## Shot-noise-limited charge sensitivity of the transistor electrometer

### Premises and conventions

A conducting island is joined to two leads by tunnel junctions of equal resistance $R$ and equal capacitance. The total resistance is $R_\Sigma=2R$. The total island capacitance, gate included, is $C_\Sigma$, and $E_C=e^2/2C_\Sigma$. The elementary charge $e$ is positive, and an electron carries $-e$. Lead 1 is at the potential $-V/2$ and lead 2 at $+V/2$, so for $V>0$ electrons drift from lead 1 to lead 2. The quantity to be measured is the charge $Q_0$ induced on the island by the gate and its surroundings.

The derivation uses these premises:

1. Island and leads have continuous spectra with constant densities of states and Fermi distributions at temperature $T$.
2. Electrons tunnel one at a time at golden-rule rates. Higher-order tunnelling is left out.
3. $k_BT\ll E_C$, and only the states with $n=0$ and $n=1$ excess electrons are occupied.
4. The signal varies slowly compared with the tunnelling rates, and the noise of the tunnel current is the only noise.

Spectral densities are one-sided, so uncorrelated transfer of single electrons gives $S_I=2eI$. The charge sensitivity is the signal that equals the rms noise in unit bandwidth,
$$\delta Q=\frac{\sqrt{S_I}}{|\partial I/\partial Q_0|}.$$

### Energies and rates

With $n$ excess electrons the island potential is $\varphi_n=(Q_0-ne)/C_\Sigma$. The junction capacitances add nothing to $Q_0$, because they are equal and the lead potentials are opposite. During a transfer the potential difference changes linearly with the charge moved. The energy released is therefore $e$ times the mean of the potential differences before and after. The mean island potential for $0\leftrightarrow1$ is $(Q_0-e/2)/C_\Sigma$. Entry from lead 1 and exit to lead 2 release
$$W_1=\frac{eV}{2}-\Delta,\qquad W_2=\frac{eV}{2}+\Delta,\qquad \Delta=\frac{e}{C_\Sigma}\left(\frac e2-Q_0\right).$$

The reverse events release $-W_1$ and $-W_2$. The transitions $1\to2$ from lead 1 and $0\to-1$ to lead 2 release $W_1-e^2/C_\Sigma$ and $W_2-e^2/C_\Sigma$. Premise 3 thus requires both of these to be negative and large compared with $k_BT$ in magnitude.

The golden-rule rate is the sum over occupied initial and empty final states:
$$\Gamma(W)=\frac1{e^2R}\int_{-\infty}^{\infty} f(E)\,[1-f(E+W)]\,dE=\frac{1}{e^2R}\,\frac{W}{1-e^{-W/k_BT}} .$$

Define $x=W_1/k_BT$, $y=W_2/k_BT$ and $v=x+y=eV/k_BT$. In units of $k_BT/e^2R$ the four rates are
$$a=\frac{x}{1-e^{-x}},\quad b=\frac{x}{e^{x}-1},\quad c=\frac{y}{1-e^{-y}},\quad d=\frac{y}{e^{y}-1}.$$
Here $a$ and $b$ are entry and exit through junction 1, while $c$ and $d$ are exit and entry through junction 2. Note that $b=a-x$.

### Current and noise

Let $N$ be the net number of electrons that have entered through junction 1. Weighting each entry by $e^{\chi}$ and each exit by $e^{-\chi}$ turns the master equation for $(p_0,p_1)$ into one with the matrix
$$M(\chi)=\begin{pmatrix}-(a+d)& b\,e^{-\chi}+c\\ a\,e^{\chi}+d&-(b+c)\end{pmatrix}.$$
At long times $\langle e^{\chi N}\rangle$ grows as $e^{\lambda t}$, where $\lambda$ is the eigenvalue that vanishes at $\chi=0$. Hence $\lambda'(0)$ and $\lambda''(0)$ are the growth rates of the mean and variance of $N$. With $\Sigma=a+b+c+d$ the characteristic equation is
$$\lambda^2+\Sigma\lambda=ac\,(e^\chi-1)+bd\,(e^{-\chi}-1).$$
Differentiating once and twice at $\chi=0$ gives
$$i\equiv\lambda'(0)=\frac{ac-bd}{\Sigma},\qquad s\equiv\lambda''(0)=\frac{ac+bd}{\Sigma}-\frac{2(ac-bd)^2}{\Sigma^3}.$$

The current is $I=(k_BT/eR)\,i$. The one-sided zero-frequency noise is twice the growth rate of the charge variance, so $S_I=(2k_BT/R)\,s$. Since the island charge is bounded, counting at junction 2 gives the same result.

At fixed $V$, a change of $Q_0$ raises $x$ and lowers $y$ at the rate $e/(C_\Sigma k_BT)$. With $D=\partial_x-\partial_y$, this means $\partial I/\partial Q_0=Di/(RC_\Sigma)$, and
$$\boxed{\;\delta Q=K\,C_\Sigma\sqrt{R_\Sigma k_BT},\qquad K=\frac{\sqrt{s}}{|Di|}\;}$$
The remaining task is to minimise the dimensionless $K$ over gate and bias.

### Direct-current readout at large bias

Take $eV\gg k_BT$. Exchanging the junctions exchanges $x$ and $y$, so it suffices to consider $y\ge x$, which makes $y\gg1$. There are three ranges of $x$.

**Far above threshold, $x\gg1$.** Then $a=x$, $c=y$, and $b$ and $d$ vanish up to exponentially small terms. This gives
$$K^2=\frac{xy\,(x^2+y^2)}{(x+y)(y-x)^2}\ \ge\ \frac x2 ,$$
because $x^2+y^2\ge(y-x)^2$ and $y/(x+y)\ge1/2$. The coefficient is large.

**Far below threshold, $x\ll-1$.** Here $a\simeq|x|e^{-|x|}$ and transfers are rare, so $s\simeq i\le a$. The logarithmic slope is
$$\frac{Di}{i}\simeq1-\frac1{|x|}-\frac1y+\frac2{|x|+y},$$
which lies between 0 and 1. Thus $K^2$ is at least about $e^{|x|}/|x|$, again large.

**Near threshold, $|x|\ll y$.** Junction 2 empties the island long before an electron can return through junction 1. With $c\to\infty$ and $d\to0$, both $i$ and $s$ tend to $a$. Therefore $S_I=2eI$, and
$$K_\infty^2(x)=\frac{a}{a'^2}=\frac{x\,(1-e^{-x})}{(1-b)^2}.$$
The second form uses $a'=(1-b)/(1-e^{-x})$.

The optimum therefore lies near threshold. To locate it, use $b'=b(1-a)/x$ and $a=b+x$ in the logarithmic derivative:
$$\frac{d\ln K_\infty^2}{dx}=\frac{1+2b-3b^2-2xb}{x(1-b)}=\frac{P(x)}{(e^x-1)^2\,x(1-b)},$$
$$P(x)=e^{2x}-2e^x+1+2xe^x-2x-x^2-2x^2e^x .$$
Since $b<1$ for $x>0$ and $b>1$ for $x<0$, the product $x(1-b)$ is positive for $x\ne0$. The sign of the slope is the sign of $P$.

*Positive $x$.* The power series of $P$ has no terms below $x^4$. For $n\ge3$ its coefficients are $(2^n+4n-2-2n^2)/n!$. The coefficient is $-1/12$ at $n=4$, zero at $n=3$ and $n=5$, and positive for $n\ge6$. So $P/x^4$ rises strictly from $-1/12$ to infinity and has one positive zero $x_*$.

*Negative $x$.* For $x=-u$ with $u>0$,
$$e^{2u}P(-u)=1-2e^u(1+u+u^2)+e^{2u}(1+2u-u^2).$$
For $n\ge1$ the coefficient of $u^n$ is
$$\frac1{n!}\left\{2^n\left[1+n-\tfrac14n(n-1)\right]-2(1+n^2)\right\}.$$
The terms through $n=3$ vanish, including the constant term, and all later ones are negative. Hence $P<0$ for every negative $x$.

At $x=0$ the ratio $P/x^4=-1/12$ keeps the slope negative. Thus $K_\infty$ falls up to $x_*$ and rises beyond it. The root and the minimum are
$$P(x_*)=0,\qquad K_{\rm dc}=K_\infty(x_*),$$
with $x_*=$ 1.35 and $K_{\rm dc}=$ 1.90. In the large-bias limit,
$$\boxed{\;\delta Q_{\rm dc}=K_{\rm dc}\,C_\Sigma\sqrt{R_\Sigma k_BT}\;}$$

### Approach to the limit as the bias changes

The next order in $1/y$ shows from which side the limit is approached. Put $\sigma=a+b=2a-x$. With $c=y$ and $d=0$ up to exponentially small terms,
$$i=a\left(1-\frac{\sigma}{y}\right),\qquad s=a\left(1-\frac{\sigma+2a}{y}\right),\qquad Di=a'-\frac{(a\sigma)'}{y},$$
up to order $1/y^2$. Consequently
$$K=K_\infty(x)\left[1+\frac{\kappa(x)}{y}\right],\qquad \kappa=\frac{\sigma}{2}-a+\frac{a\sigma'}{a'}=2a-\frac a{a'}-\frac x2 .$$
At $x_*$ one finds $\kappa=$ 0.413, which is positive. Since $K_\infty$ is stationary there, the shift of the optimum does not change the minimum at first order. The minimum over the gate therefore approaches $K_{\rm dc}$ from above.

When $v\to0$, the factor $ac-bd=ac(1-e^{-v})$ makes $i$ and $Di$ proportional to $v$, whereas $s$ stays positive. Thus $K$ diverges at zero bias. Between these limits the full expressions for $s$ and $Di$ are minimised over the gate numerically. The values are in the second column of the table below. They decrease with bias and stay above $K_{\rm dc}$.

$K$ is plotted against $x=W_1/k_BT$, which the gate varies, at the fixed biases $v=$ 10 and $v=$ 20 and in the large-bias limit $K_\infty$. Each curve has its minimum near threshold and rises on both sides. With increasing bias the minimum falls towards that of $K_\infty$, which lies at the marked $x_*$.

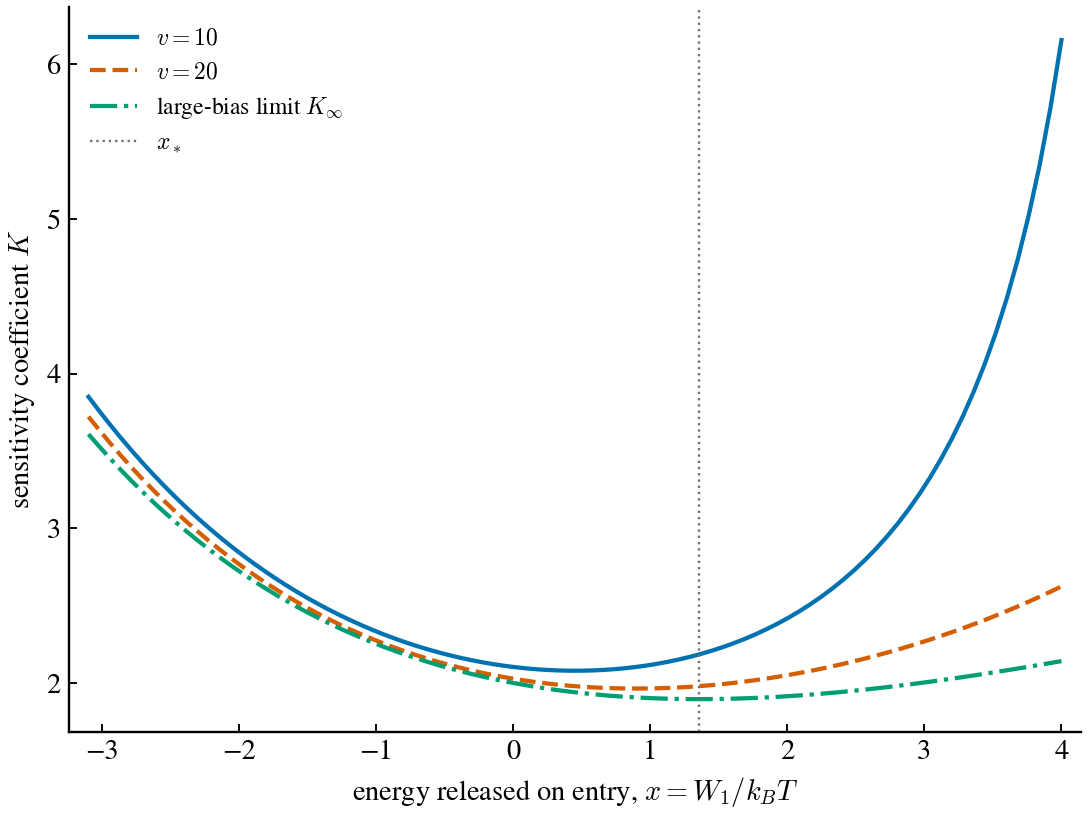

### Radio-frequency readout

Now let the device voltage be $V(t)=A\sin\omega t$ without a dc part. The frequency $\omega$ is low compared with the tunnelling rates and high compared with the signal frequency. Current and noise then follow the instantaneous voltage. An ideal noiseless demodulator returns
$$X=\langle I(t)\sin\omega t\rangle,$$
where the brackets denote an average over the carrier period.

On the scale of the carrier period the current fluctuations are uncorrelated between different times. The variance of the integral of $\delta I\sin\omega t$ thus grows at the mean rate $\langle S_I\sin^2\omega t\rangle/2$. The one-sided noise density of $X$ is twice this rate, and
$$\delta Q_{\rm rf}=\frac{\sqrt{\langle S_I\sin^2\omega t\rangle}}{|\langle(\partial I/\partial Q_0)\sin\omega t\rangle|}
=K_{\rm rf}\,C_\Sigma\sqrt{R_\Sigma k_BT},$$
$$K_{\rm rf}=\frac{\sqrt{\langle s\,\sin^2\theta\rangle}}{|\langle Di\,\sin\theta\rangle|},\qquad \theta=\omega t .$$

Reversing $V$ replaces $(a,b,c,d)$ by $(d,c,b,a)$. This reverses $i$ and leaves $s$ unchanged. Both half periods contribute equally, and the averages can be taken over $0<\theta<\pi/2$.

Let $w=eA/k_BT$, and let $p$ be the value of $x$ at the positive voltage peak. Then
$$x(\theta)=p-\frac w2(1-\sin\theta),\qquad y(\theta)=\frac w2(1+\sin\theta)-p .$$
The table gives $K$ and $K_{\rm rf}$, each minimised over the gate, at equal values of $v$ and $w$.

| $v$ or $w$ | dc: minimum of $K$ | rf: minimum of $K_{\rm rf}$ |
|---:|---:|---:|
| 5 | 2.42 | 3.13 |
| 10 | 2.08 | 2.67 |
| 20 | 1.96 | 2.74 |
| 40 | 1.92 | 3.07 |

For rf readout the amplitude has a finite optimum. Alternating minimisation over $p$ and $w$ converges to a minimum at $w=$ 12 and $p=$ 1.5, where $K_{\rm rf}=$ 2.65. Hence
$$\boxed{\;\delta Q_{\rm rf}=K_{\rm rf}\,C_\Sigma\sqrt{R_\Sigma k_BT}\;}$$
with this optimised coefficient. It exceeds the large-bias dc coefficient by a factor 1.40. Both coefficients are pure numbers, so both sensitivities scale as $C_\Sigma\sqrt{R_\Sigma T}$.

### Numerical illustration: a silicon MOS charge sensor

Consider a gated silicon island, modelled by the premises above, with $C_\Sigma=$ 30 aF, $R_\Sigma=$ 200 kΩ and $T=$ 1 K. The charging energy is $E_C=$ 2.67 meV, and $k_BT/E_C=$ 0.032.

For dc readout take an assumed bias of 3 mV. It corresponds to $eV/k_BT=$ 34.8. The distance to the opening of the next charge state at threshold, $(e^2/C_\Sigma-eV)/k_BT$, is 27.2. Both are large compared with one, as the derivation requires.

The large-bias formula gives
$$\delta Q_{\rm dc}=K_{\rm dc}C_\Sigma\sqrt{R_\Sigma k_BT},$$
which equals 5.90 × 10⁻⁷ $e/\sqrt{\rm Hz}$. Minimising the two-state expression over the gate at the chosen finite bias gives $K=$ 1.93 and a sensitivity of 6.00 × 10⁻⁷ $e/\sqrt{\rm Hz}$. The operating point is $Q_0=$ 0.237 $e$, with a current of 1.33 nA.

For ideal rf readout the optimum amplitude is $A=$ 1.1 mV. The sensitivity of the model sensor is then $\delta Q_{\rm rf}=$ 8.26 × 10⁻⁷ $e/\sqrt{\rm Hz}$.